# Load-line stability of suppressor breakdown

A suppressor that slows copper deposition, and is itself consumed by that deposition, can fold the steady current–potential curve into an S. With one slow coverage variable and fast double-layer charging, a state on the middle branch is stable to uniform perturbations if and only if the series area resistance exceeds $|dE/dj|$, the slope being taken along the steady curve. A model with one potential and one coverage shows this in closed form.

## The model

The deposition current density $j$ is counted positive. The overpotential $\eta=E_{\rm eq}-E$ is positive for a cathodic electrode potential $E$, so $|d\eta/dj|=|dE/dj|$. The quantities $j$, $\eta$ and the suppressor coverage $\theta$ are taken as uniform over the electrode, and so are their perturbations. "Stable" means linearly stable: both eigenvalues of the linearized equations have negative real parts.

We assume a cathodic Tafel law whose barrier rises linearly with coverage:

$$j=j_0\exp(\eta/b-g\theta). \tag{1}$$

Here $j_0$ is the exchange current density of the bare surface, $b$ the voltage per e-fold of current, and $g$ the blocking strength. The suppressor adsorbs on free sites with rate constant $k$ and is consumed in proportion to the deposition rate:

$$\frac{d\theta}{dt}=k(1-\theta)-k\,\frac{j}{j_*}\,\theta. \tag{2}$$

At $j=j_*$ the adsorption and consumption rate constants are equal.

The total current density $i$, deposition plus charging, crosses a solution with area resistance $R_s$. The counter electrode is taken as unpolarized, and the fixed set voltage $U$ is counted cathodically from equilibrium. Ohmic compensation is taken to add $\phi R_s i$ to $U$ without delay, with $0\le\phi<1$. Then $U+\phi R_s i=\eta+R_s i$, and a constant double-layer capacitance $C$ per area charges according to

$$C\frac{d\eta}{dt}=\frac{U-\eta}{R}-j,\qquad R=(1-\phi)R_s. \tag{3}$$

The resistance that enters the dynamics is therefore the uncompensated remainder $R$.

## The steady curve

Define the scaled quantities

$$x=\frac{j}{j_*},\qquad u=\frac{\eta}{b},\qquad r=\frac{Rj_*}{b},\qquad \varepsilon=\frac{Cbk}{j_*}.$$

Setting equation (2) to zero and inverting equation (1) gives

$$\theta=\frac{1}{1+x},\qquad u=\ln\frac{j_*x}{j_0}+\frac{g}{1+x}. \tag{4}$$

Write $\rho=-d\eta/dj$ for the negative of the steady slope. Differentiating equation (4) gives

$$\rho=\frac{b}{j_*}\,s(x),\qquad s(x)=\frac{g}{(1+x)^2}-\frac1x. \tag{5}$$

The slope $d\eta/dj$ is negative where $gx>(1+x)^2$. This requires $g>4$, which we assume from here on. The middle branch then lies between the two folds

$$x_\pm=\frac{g-2\pm\sqrt{g(g-4)}}{2}, \tag{6}$$

and on it $\rho=|dE/dj|$.

## Stability in closed form

Linearize equations (2) and (3) in $(\delta u,\delta\theta)$, with time measured in units of $1/k$. Equation (1) gives $\delta x=x(\delta u-g\,\delta\theta)$, so the Jacobian at a steady state is

$$J=\begin{pmatrix}-\dfrac{1+rx}{\varepsilon r}&\dfrac{gx}{\varepsilon}\\[2ex]-\dfrac{x}{1+x}&x(1+x)s\end{pmatrix}.$$

The lower right entry is the growth rate of a coverage perturbation at fixed potential. It is positive on the middle branch: a loss of suppressor raises the current, which consumes more suppressor than adsorption restores.

The trace $T$, the determinant $D$ and the eigenvalues in physical time are

$$T=x(1+x)s-\frac{1+rx}{\varepsilon r},\qquad D=\frac{x(1+x)(r-s)}{\varepsilon r},$$

$$\lambda_\pm=\frac{k}{2}\left(T\pm\sqrt{T^2-4D}\right). \tag{7}$$

A two-variable system is stable if and only if $T<0$ and $D>0$. To settle the trace, write it as $T=x[(1+x)s-1/\varepsilon]-1/(\varepsilon r)$ and use the identity

$$(1+x)s=g-2\sqrt g-\frac{\left[(\sqrt g-1)x-1\right]^2}{x(1+x)}.$$

The last fraction is non-negative, so $T<0$ for every steady state and every $r>0$ provided that

$$\varepsilon<\varepsilon_c=\frac{1}{g-2\sqrt g}. \tag{8}$$

Inequality (8) is what fast charging means in this model. When it holds, the sign of $D$ decides stability. The outer branches have $s<0$ and are stable. **A state on the middle branch is stable if and only if $r>s$, that is, $R>|dE/dj|$.**

As $\varepsilon\to0$, both $T$ and $D$ scale as $1/\varepsilon$, and the slow eigenvalue tends to $kD/T$:

$$\lambda_+\to-k\,\frac{x(1+x)(r-s)}{1+rx}=k\left[\frac{gx}{(1+x)(1+rx)}-(1+x)\right]. \tag{9}$$

The second form separates the destabilizing feedback from the relaxation term $1+x$. The resistor divides the feedback by $1+rx$, because a rise in current lowers the overpotential.

## Comparison with the general statement

Now take any smooth laws $j(\eta,\theta)$ and $d\theta/dt=f(\eta,\theta)$ in the circuit of equation (3), with subscripts denoting partial derivatives. Assume that overpotential drives deposition ($j_\eta>0$), that coverage blocks it ($j_\theta<0$), and that overpotential promotes suppressor removal ($f_\eta<0$).

Along the steady curve $d\theta/d\eta=-f_\eta/f_\theta$, so

$$-\frac1\rho=\frac{dj}{d\eta}=j_\eta-\frac{j_\theta f_\eta}{f_\theta}.$$

Since $j_\eta$ and $j_\theta f_\eta$ are positive, a negative slope requires $f_\theta>0$. The Jacobian in $(\delta\eta,\delta\theta)$ and physical time is

$$M=\begin{pmatrix}-(1/R+j_\eta)/C&-j_\theta/C\\ f_\eta&f_\theta\end{pmatrix},$$

with

$$\operatorname{tr}M=f_\theta-\frac{1/R+j_\eta}{C},\qquad \det M=\frac{f_\theta}{C}\left(\frac1\rho-\frac1R\right).$$

Fast charging here means $Cf_\theta<1/R+j_\eta$, which makes the trace negative. For a negative slope, $f_\theta$ and $\rho$ are positive, so the determinant is positive if and only if $R>\rho$. This proves the general statement. For $C\to0$ the slow eigenvalue is

$$\lambda_{\rm slow}=-f_\theta\,\frac{R-\rho}{\rho\,(1+Rj_\eta)}. \tag{10}$$

The model has $f_\theta=kx(1+x)s$ and $Rj_\eta=rx$, which turn equation (10) into equation (9).

Steady states are the intersections of the curve with the load line $U=\eta+Rj$. Along the curve $dU/dj=R-\rho$, so the criterion has an equivalent form: with fast charging, a state of negative slope $d\eta/dj$ is stable if and only if the set voltage has a positive slope against the steady current.

## A copper disk with 90 percent compensation

Take a model copper disk of radius $a$ in an insulating plane, in a bath of conductivity $\kappa$ with a distant counter electrode. Newman's resistance for an equipotential disk is $1/(4\kappa a)$. We multiply it by the disk area and use the product $R_s=\pi a/(4\kappa)$ as the lumped area resistance.

All values in the following table are assumed, so the results belong to the model.

| Parameter | Assumed value |
|---|---|
| $a$ | 2.5 mm |
| $\kappa$ | 2 S/m |
| $b$ | 50 mV |
| $j_0$ | 1 mA/cm² |
| $j_*$ | 10 mA/cm² |
| $g$ | 6.75 |
| $k$ | 1 s⁻¹ |
| $C$ | 20 µF/cm² |

These give $\varepsilon$ = 1.00 × 10⁻⁴, below $\varepsilon_c$ = 0.644, so charging is fast. By equation (6), the middle branch runs from 2.21 to 45.3 mA/cm², while $\eta$ falls from 316 to 252 mV.

For the assumed $g=27/4$, equation (5) factorizes:

$$1-s=\frac{(2x-1)^2(x+4)}{4x(1+x)^2}.$$

The largest value of $s$ is thus 1, reached at $x=1/2$, and $\rho_{\max}=b/j_*$ = 5 Ω cm².

Without compensation, $R=R_s$ = 9.82 Ω cm². This exceeds $\rho_{\max}$, and the whole middle branch is stable. With 90 percent compensation, $R$ drops to 0.982 Ω cm², below $\rho_{\max}$. The next table compares equation (7) with the general limit (10) at four states on the middle branch.

| $j$ (mA/cm²) | $\rho$ (Ω cm²) | $\lambda_+$, compensated (s⁻¹) | $\lambda_{\rm slow}$, compensated (s⁻¹) | $\lambda_+$, uncompensated (s⁻¹) |
|---|---|---|---|---|
| 5 | 5 | 0.54886 | 0.54885 | −0.365 |
| 10 | 3.44 | 0.82109 | 0.82108 | −0.861 |
| 20 | 1.25 | 0.23114 | 0.23114 | −2.09 |
| 30 | 0.443 | −0.81415 | −0.81413 | −3.27 |

With compensation, the first three states have $\rho>R$ and a growing perturbation. The fourth has $\rho<R$ and is stable although its slope is negative.

The boundaries $s=r$ are the two positive roots of the cubic

$$(1+rx)(1+x)^2=gx.$$

For the compensated disk, the states between 2.37 and 22.4 mA/cm² are unstable. The stable low-current states end at $U$ = 318 mV, and the stable high-current states end at $U$ = 282 mV. Within this window of 36.7 mV, the load line cuts the curve three times, at two stable states and one unstable state between them.

The whole middle branch is stable if and only if $R>\rho_{\max}$, or

$$\phi<1-\frac{\rho_{\max}}{R_s}.$$

For this disk the compensation must stay below 49.1 percent.

The current density $j$ is varied along the steady curve in the figure, which shows $\lambda_+$ from equation (7) for three degrees of compensation, with the assumed parameters of the disk held fixed. With 90 percent compensation, $\lambda_+$ is positive between 2.37 and 22.4 mA/cm², exactly where $\rho>R$. At the threshold of 49.1 percent it just touches zero at $j=j_*/2$, and without compensation it stays negative throughout.

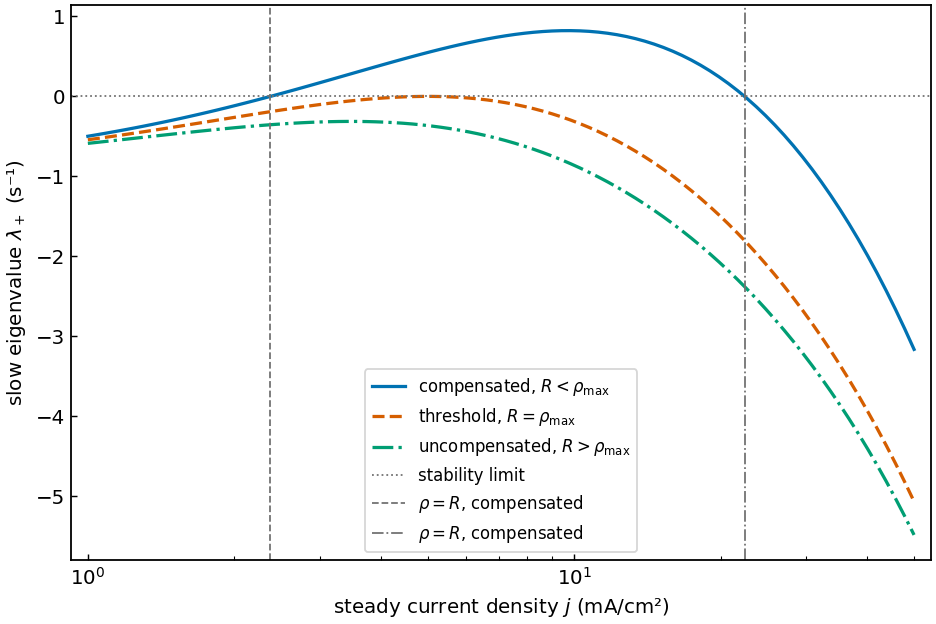

The charging premise cannot be dropped. Without compensation, the state at 5 mA/cm² has $R>\rho$, yet its trace becomes positive for $\varepsilon>(1+rx)/[rx(1+x)s]$. With the other parameters unchanged, that state is unstable once $C$ exceeds 2.69 × 10⁵ µF/cm².